# Semicircle law and duality at the 1/3-to-insulator transition: which limits matter?

**Question.** I model a GaAs electron layer near the transition from the 1/3 Hall liquid to the insulator as an isotropic mixture of the two phases. What fixes $\rho_{xy}$ and the product $\rho_{xx}(\delta\nu)\rho_{xx}(-\delta\nu)$? Does $\sigma_{xx}$ peak at the symmetric point? How do the answers scale with temperature and composition?

## Answer

The mixture keeps $\rho_{xy}=3h/e^2$. The product is $\rho_1\rho_2$, set by the local dissipation, and the peak sits at the symmetric point only if $\rho_1\rho_2=(3h/e^2)^2$.

**Premises.** Transport is steady, linear and local, and the sample is macroscopic. With $\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix}$, I write $\mathbf E=(\rho_{xx}+\rho_{xy}\epsilon)\mathbf j$ and $\mathbf j=(\sigma_{xx}-\sigma_{xy}\epsilon)\mathbf E$. Insulating puddles (area fraction $p$) have $\rho_{xx}=\rho_1$, liquid ones $\rho_2<\rho_1$. Both have $\rho_{xy}=R=3h/e^2$. As $\rho_1\to\infty$ and $\rho_2\to0$, the local $\sigma_{xx}$ vanish and the local $\sigma_{xy}$ tend to $0$ and $1/R$.

### Dimensional analysis

No length enters, so
$$\rho_{xx}=\rho_c\,f(p,\rho_1/\rho_2,R/\rho_c),\qquad \rho_c=\sqrt{\rho_1\rho_2}.$$
Since $\nabla\cdot\mathbf j=0$, the field $\epsilon\mathbf j$ is curl-free. So is $\mathbf E'=\mathbf E-R\epsilon\mathbf j=\rho(\mathbf r)\,\mathbf j$, which describes an ordinary ohmic mixture. Hence $R$ drops out of $f$, and the effective $\rho_{xy}$ equals $R$. Inverting the tensor,
$$\sigma_{xx}=\frac{\rho_{xx}}{\rho_{xx}^2+R^2},\quad \sigma_{xy}=\frac{R}{\rho_{xx}^2+R^2},\quad \sigma_{xx}^2+\Big(\sigma_{xy}-\frac1{2R}\Big)^2=\frac1{4R^2}.$$

For Hall values $s_1<s_2$, set $1/R=s_2-s_1$ and add $s_1$ to $\sigma_{xy}$ everywhere. The extra current $-s_1\epsilon\mathbf E$ is divergence-free, so the semicircle moves to centre $(s_1+s_2)/2$ with radius $(s_2-s_1)/2$.

### Duality

The fields $\tilde{\mathbf j}=\epsilon\mathbf E'/\rho_c$ and $\tilde{\mathbf E}=\rho_c\epsilon\mathbf j$ obey the same equations with $\rho\to\rho_c^2/\rho$, which swaps the phases. If swapping them is statistically equivalent to $p\to1-p$, then
$$\rho_{xx}(p)\,\rho_{xx}(1-p)=\rho_1\rho_2.$$
Let $x=p-\tfrac12=-a\,\delta\nu$. The product then relates $\pm\delta\nu$.

What sets $\rho_c$? Reflecting $\sigma_{xy}\to1/R-\sigma_{xy}$ at fixed $\sigma_{xx}$ means $\rho_{xx}\to R^2/\rho_{xx}$. For the 0–1 transition, particle–hole symmetry therefore gives $\rho_c=h/e^2$. For 1/3, I assume this symmetry for composite fermions. Their two attached flux quanta add $2h/e^2$ to $\rho_{xy}$ and leave $\rho_{xx}$ unchanged, so again $\rho_c=h/e^2$, while $R=3h/e^2$.

### Composition: small and large

To obtain $f$, I assume a symmetric effective medium. A disc of resistivity $\rho_i$ in a medium $\rho_{xx}$ carries the field $2\rho_i/(\rho_i+\rho_{xx})$ times the applied one. Requiring the mean disc field to equal the applied field gives
$$\rho_{xx}^2-2x(\rho_1-\rho_2)\rho_{xx}-\rho_1\rho_2=0.$$
I also assume $\rho_{1,2}=\rho_c e^{\pm T_0/T}$. Then
$$\ln\frac{\rho_{xx}}{\rho_c}=\operatorname{arsinh}X,\qquad X=2x\sinh\frac{T_0}{T}.$$

- $|X|\ll1$: $\ln(\rho_{xx}/\rho_c)\simeq X-X^3/6$.
- $X\gg1$: $\rho_{xx}/\rho_c\simeq2X+1/(2X)$. For $X\ll-1$, duality gives the reciprocal with $|X|$.

The crossover $|X|=1$ lies at $|x|=x_*=1/[2\sinh(T_0/T)]$.

### Temperature: small and large

- $T\ll T_0$: $x_*\simeq e^{-T_0/T}(1+e^{-2T_0/T})$.
- $T\gg T_0$: with $u=T_0/T$, $\ln(\rho_{xx}/\rho_c)\simeq2xu\,[1+u^2(1-4x^2)/6]$.

Since $|x|\le\tfrac12$, the large-$|X|$ regime disappears above $T_0/\operatorname{arsinh}1$.

### Dissipation against Hall resistance

- $\rho_{xx}\ll R$: $\sigma_{xx}\simeq(\rho_{xx}/R^2)(1-\rho_{xx}^2/R^2)$.
- $\rho_{xx}\gg R$: $\sigma_{xx}\simeq(1/\rho_{xx})(1-R^2/\rho_{xx}^2)$.

The crossover $\rho_{xx}=R$ is the peak, $\sigma_{xx}=e^2/(6h)$. With $R/\rho_c=3$ it needs $X=\sinh(\ln3)=4/3$, on the insulating side. Above $T_0/\ln3$, even $\rho_1<R$, and the peak is not reached.

### Numbers for the model layer

Take $T=$ 0.1 K and an assumed $T_0=$ 0.3 K. The quantum $h/e^2$ is 25.8 kΩ, so $\rho_{xy}=$ 77.4 kΩ. The crossover is at $x_*=$ 0.0499. The large-$|X|$ regime ends at 0.340 K and the peak disappears at 0.273 K.

| $x$ | $\rho_{xx}$ ($h/e^2$) | $\sigma_{xx}$ ($e^2/h$) | $\sigma_{xy}$ ($e^2/h$) |
|---|---|---|---|
| −0.2 | 0.123 | 0.0136 | 0.333 |
| 0 | 1 | 0.100 | 0.300 |
| 0.0665 | 3 | 0.167 | 0.167 |
| 0.2 | 8.14 | 0.108 | 0.0399 |

The first and last resistivities multiply to 1, as duality requires.

The plot below shows $\sigma_{xx}$ against composition at three temperatures, with $T_0=$ 0.3 K and $R/\rho_c=3$ held fixed. All curves cross at the symmetric point, but none peaks there. At the two lower temperatures the peak lies on the insulating side and moves outward on warming, while at the highest $\sigma_{xx}$ is still rising at $x=1/2$.

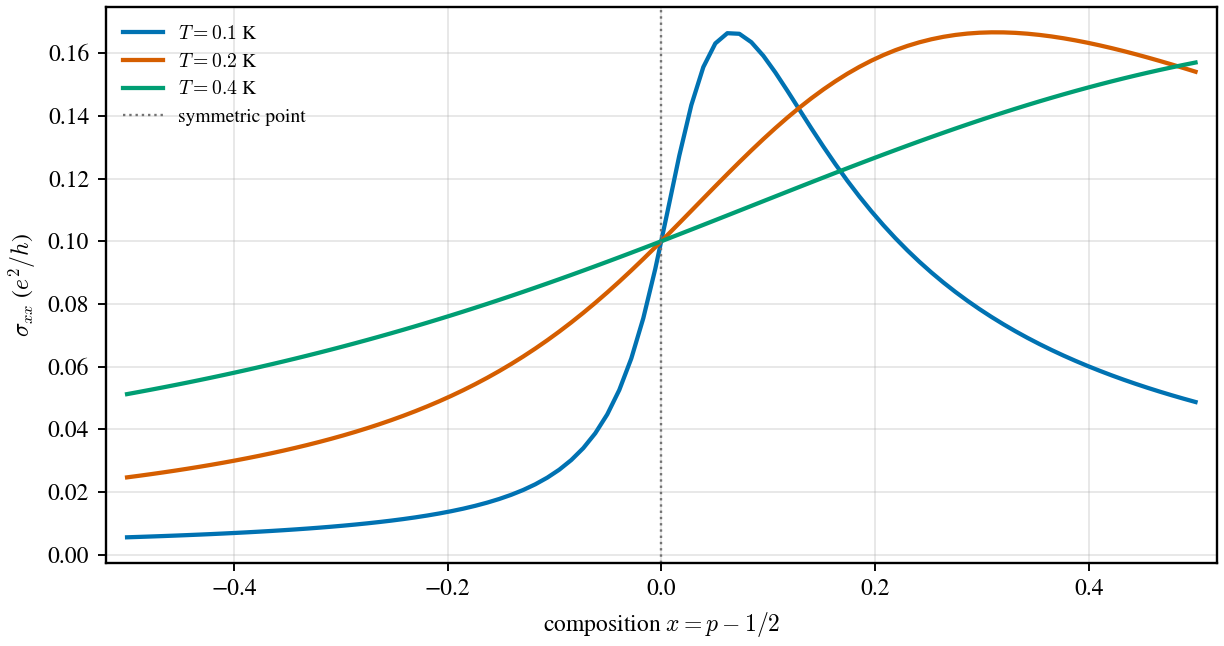

For a sheet density of 5 × 10¹⁰ cm⁻², an assumed critical filling 0.28 and an assumed slope $a=$ 10, $B=nh/(e\nu)$ puts the symmetric point at 7.39 T. The small-$|X|$ window runs from 7.26 to 7.52 T, and $\sigma_{xx}$ peaks at 7.56 T, outside that window.